# Linear mixing in an insulator and in a metal

In a self-consistent response calculation, linear mixing with factor $m$ multiplies each error component by $1-m\epsilon_i$, where $\epsilon_i$ is an eigenvalue of the dielectric matrix. The figure covers the spectrum of a model insulator, a two-dimensional crystal of Gaussian wells with Hartree screening only.

Each $m$ is best somewhere. Follow the lowest line from left to right: it changes hands twice. A general error contains every component, so the higher of a line's two end markers sets the pace. For $m=0.65$ that is about 0.9, or some 22 steps per factor of ten. The solid line needs less than a sixth as many.

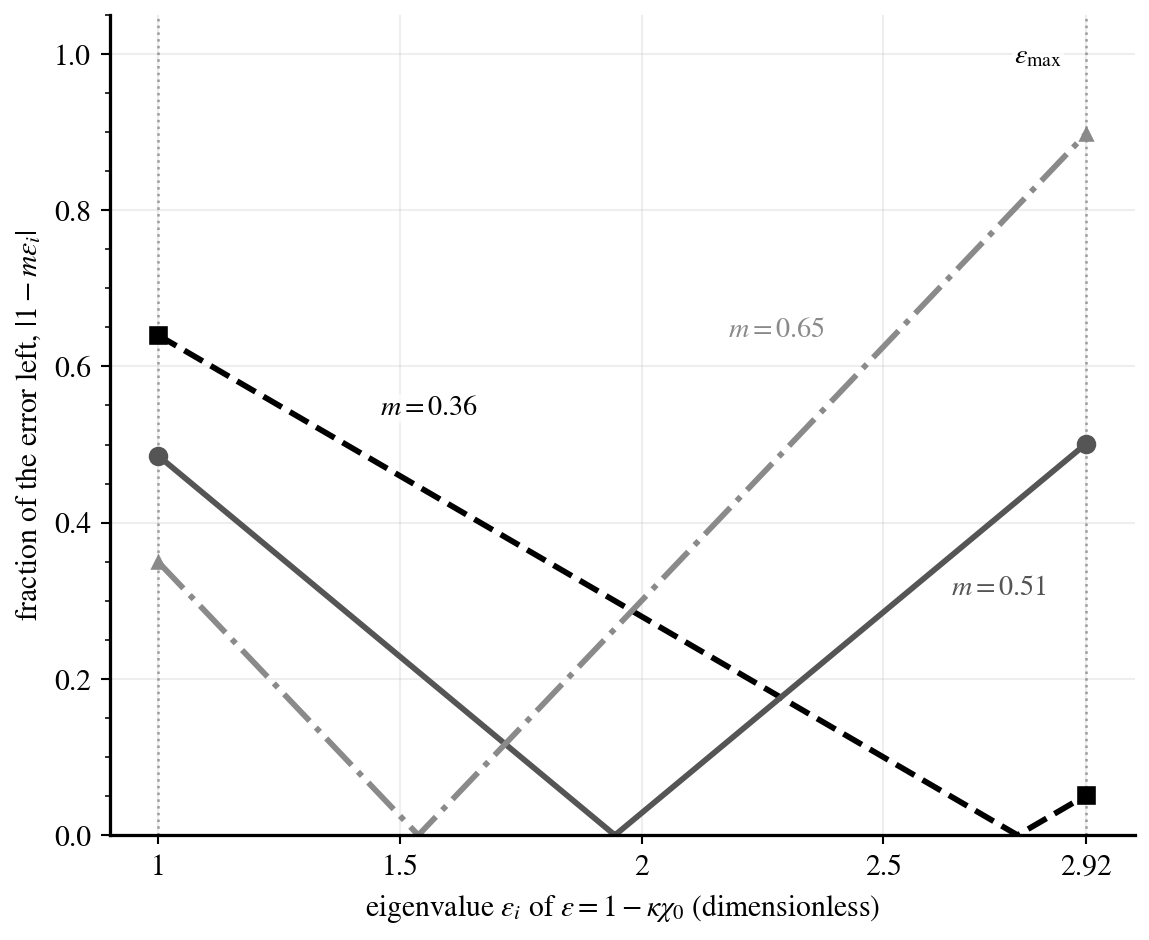

Now take a simple three-dimensional metal, with Thomas–Fermi screening $\epsilon(q)=1+k_\mathrm{TF}^2/q^2$. The left edge carries over: short waves are barely screened and stay near 1. The right edge moves out as the cell grows, because longer waves fit in.

Extend the dashed line beyond the frame. It reaches 1 at $\epsilon=2/0.36\approx5.6$, which the metal attains at $q\approx0.47\,k_\mathrm{TF}$. With any longer wave in the cell, even $m=0.36$ diverges. A smaller $m$ restores convergence, but lifts the left marker towards 1.